## Worked problem: filling of a ruled aluminum grating by nitrogen

### Statement

Nitrogen adsorbs at $T=$ 115 K on aluminum gratings with long, symmetric V-grooves of period 4000 nm. Each groove wall is tilted by $\alpha$ from the horizontal. The wall is $z=|x|\tan\alpha$, and $y$ runs along the groove. Grating A has $\alpha=$ 15°, grating B has $\alpha=$ 9.9°.

The adsorbate is treated as a model fluid with these assumed parameters:

- liquid–vapor surface tension $\gamma=$ 0.001 J/m²
- liquid-minus-vapor number density $\Delta\rho=$ 10²⁸ m⁻³
- contact angle on a flat wall $\theta=$ 10°

Gravity is neglected. The undersaturation is $\Delta\mu=\mu_{\rm sat}-\mu\ge 0$, and $\ell$ is the liquid height above the groove bottom at $x=0$. Angles in formulas are in radians.

**(a)** Find the filling condition, and find $\ell$ on grating A at $\Delta\mu=$ 10⁻⁷ eV.

**(b)** On grating B at $\Delta\mu=0$, let the binding potential of a flat film of thickness $s$ have the tail $W(s)=-a/s^2$, with assumed $a=$ 5 meV. Find $\ell$, the correlation length $\xi_y$ along the groove, and the roughness $\xi_\perp$ of the midpoint height.

**(c)** Replace the binding potential of (b) by a hard wall, $\ell\ge0$. Find the mean height, $\xi_y$ and the critical exponents, and determine for which tails $W\sim -s^{-p}$ these exponents hold.

### Solution

**(a) Macroscopic filling.** At coexistence, fill the groove up to a slant length $L$ on each wall. Per unit groove length this creates a flat meniscus of width $2L\cos\alpha$ and replaces wall–vapor by wall–liquid contact. With Young's law, $\gamma_{wv}-\gamma_{wl}=\gamma\cos\theta$, the free energy changes by

$$\Delta F=2L\gamma(\cos\alpha-\cos\theta).$$

It decreases without bound as $L$ grows if $\theta<\alpha$, and increases if $\theta>\alpha$. The filling transition is therefore at $\theta=\alpha$.

For $\Delta\mu>0$, liquid costs $\Delta\rho\,\Delta\mu$ per volume, to first order in $\Delta\mu$. Laplace's law gives a circular meniscus, concave toward the vapor, of radius

$$R=\frac{\gamma}{\Delta\rho\,\Delta\mu}.$$

At the contact line the meniscus has slope angle $\alpha-\theta$, so the line lies at $x_0=R\sin(\alpha-\theta)$ and height $x_0\tan\alpha$. The midpoint lies lower by $R[1-\cos(\alpha-\theta)]$. Hence

$$\ell=R\left[\sin(\alpha-\theta)\tan\alpha+\cos(\alpha-\theta)-1\right]
=\frac{\gamma}{\Delta\rho\,\Delta\mu}\left(\frac{\cos\theta}{\cos\alpha}-1\right).$$

For grating A, $\Delta\mu=$ 1.60 × 10⁻²⁶ J, so $R=$ 6240 nm. The bracket is 0.0195, which gives

$\ell=$ **122 nm**.

The contact line is at $x_0=$ 544 nm, inside the half-period of 2000 nm.

**(b) Breather-mode Hamiltonian and mean-field filling.** On grating B, $\theta>\alpha$, so $\ell$ stays finite at coexistence. Take small slopes, $\tan\alpha\simeq\alpha$, and neglect the thickness of the film on the outer walls. The interface is flat across the groove, at height $\ell(y)$ for $|x|<\ell/\alpha$, and follows the wall outside.

Relative to an interface bound to the wall everywhere, the flat part saves the slope energy $\gamma\alpha^2/2$ per area and loses the binding energy $\gamma(1-\cos\theta)\simeq\gamma\theta^2/2$. Its width is $2\ell/\alpha$. Variation along $y$ costs $\tfrac12\gamma(d\ell/dy)^2$ per area over the same width. Thus

$$H[\ell]=\int dy\left[\frac{\Lambda(\ell)}{2}\left(\frac{d\ell}{dy}\right)^2+V(\ell)\right],\qquad \Lambda=\frac{2\gamma\ell}{\alpha}.$$

For a general tail $W=-a_p s^{-p}$ with $p>1$ and $a_p>0$, integrating $W(\ell-\alpha|x|)$ across the groove gives, up to a constant,

$$V(\ell)=\frac{\gamma\delta}{\alpha}\,\ell+\frac{2a_p}{\alpha(p-1)}\,\ell^{1-p},\qquad \delta=\theta^2-\alpha^2.$$

Setting $V'=0$ and using $\xi_y^2=\Lambda/V''$ gives

$$\ell=\left(\frac{2a_p}{\gamma\delta}\right)^{1/p},\qquad \xi_y=\left(\frac{\gamma\,\ell^{\,p+2}}{p\,a_p}\right)^{1/2}.$$

Since $\delta\simeq2\alpha(\theta-\alpha)$ near filling, the mean-field laws are $\ell\sim(\theta-\alpha)^{-1/p}$ and $\xi_y\sim(\theta-\alpha)^{-(1/2+1/p)}$.

Gaussian fluctuations about the minimum have the variance

$$\xi_\perp^2=\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,\frac{k_BT}{\Lambda q^2+V''}=\frac{k_BT\,\xi_y}{2\Lambda}=\frac{\alpha k_BT\,\xi_y}{4\gamma\ell}.$$

With $\xi_y\sim\ell^{1+p/2}$, the relative roughness obeys $(\xi_\perp/\ell)^2\sim\ell^{(p-4)/2}$. It vanishes at filling for $p<4$, where the mean-field exponents are consistent, and grows for $p>4$, where they are not.

Here $p=2$ and $a_2=a$, so $\xi_y=\ell/\sqrt\delta$. With $\delta=$ 6.06 × 10⁻⁴:

- $\ell=\sqrt{2a/(\gamma\delta)}=$ **51.4 nm**
- $\xi_y=$ **2090 nm**
- $\xi_\perp=$ **1.67 nm**

The ratio $\xi_\perp/\ell=$ 0.032 is below one tenth. The exponents for this tail are $1/2$ for $\ell$ and $1$ for $\xi_y$.

**(c) Fluctuation-dominated filling.** Now $V=\gamma\delta\ell/\alpha$ for $\ell\ge0$. The stiffness becomes constant in the variable

$$\eta=\frac23\left(\frac{2\gamma}{\alpha}\right)^{1/2}\ell^{3/2},\qquad \frac{\Lambda}{2}\left(\frac{d\ell}{dy}\right)^2=\frac12\left(\frac{d\eta}{dy}\right)^2.$$

Take the path measure to be uniform in $\eta$. The transfer operator then has eigenfunctions obeying

$$-\frac{(k_BT)^2}{2}\frac{d^2\psi}{d\eta^2}+K\eta^{2/3}\psi=E\psi,\quad \psi(0)=0,\quad K=\frac{\gamma\delta}{\alpha}\left(\frac{9\alpha}{8\gamma}\right)^{1/3}.$$

Set $\eta=\eta_0u$ with $\eta_0^{8/3}=(k_BT)^2/K$, and $E=e\,(k_BT)^2/\eta_0^2$. All parameters drop out:

$$-\frac12\psi''+u^{2/3}\psi=e\psi.$$

The height becomes $\ell=\ell_0u^{2/3}$, where

$$\ell_0=\left(\frac{\alpha k_BT}{\gamma}\right)^{1/2}\left(\frac{9}{8\delta}\right)^{1/4}.$$

In a long groove the height distribution is that of the ground state. The virial theorem gives $\langle u^{2/3}\rangle=\tfrac34e_0$. Correlations decay as $\exp[-(E_1-E_0)y/k_BT]$. Therefore

$$\langle\ell\rangle=\frac34e_0\ell_0,\qquad
\xi_y=\frac{k_BT}{E_1-E_0}=\frac{8\gamma\,\ell_0^3}{9\alpha k_BT\,(e_1-e_0)}.$$

Since $\ell_0\sim\delta^{-1/4}$,

$$\langle\ell\rangle\sim(\theta-\alpha)^{-1/4},\qquad \xi_y\sim(\theta-\alpha)^{-3/4}.$$

Numerical diagonalization gives $e_0=$ 1.70 and $e_1=$ 2.58. With $k_BT=$ 1.59 × 10⁻²¹ J, the length scale is $\ell_0=$ 3.44 nm, and

- $\langle\ell\rangle=$ **4.38 nm**
- $\xi_y=$ **150 nm**

To find which tails preserve these exponents, restore the term in $\ell^{1-p}$. The energy scale $(k_BT)^2/\eta_0^2$ varies as $\ell_0^{-3}$, so at fixed $u$ the tail has relative strength $\ell_0^{\,4-p}$. For $p>4$ this vanishes as $\ell_0\to\infty$. The term is repulsive in $V$, so near $u=0$ it leaves the hard-wall condition $\psi(0)=0$. The exponents $1/4$ and $3/4$ thus hold for $p>4$, and the mean-field exponents of (b) hold for $1<p<4$.

The mean-field height $\ell$ of (b), for the tail $-a/s^2$, is compared with the mean height $\langle\ell\rangle$ at the hard wall of (c) as $\theta$ approaches $\alpha$ at coexistence. The tilt $\alpha=$ 9.9°, $T=$ 115 K, $\gamma=$ 0.001 J/m² and $a=$ 5 meV are held fixed, and the vertical line marks grating B. The height with the tail is the larger throughout the range shown and grows more steeply toward filling, in line with the exponents $1/2$ and $1/4$.

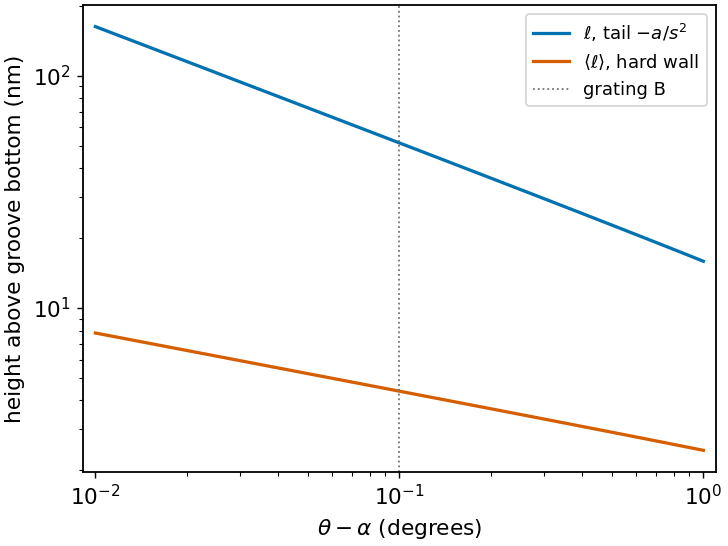

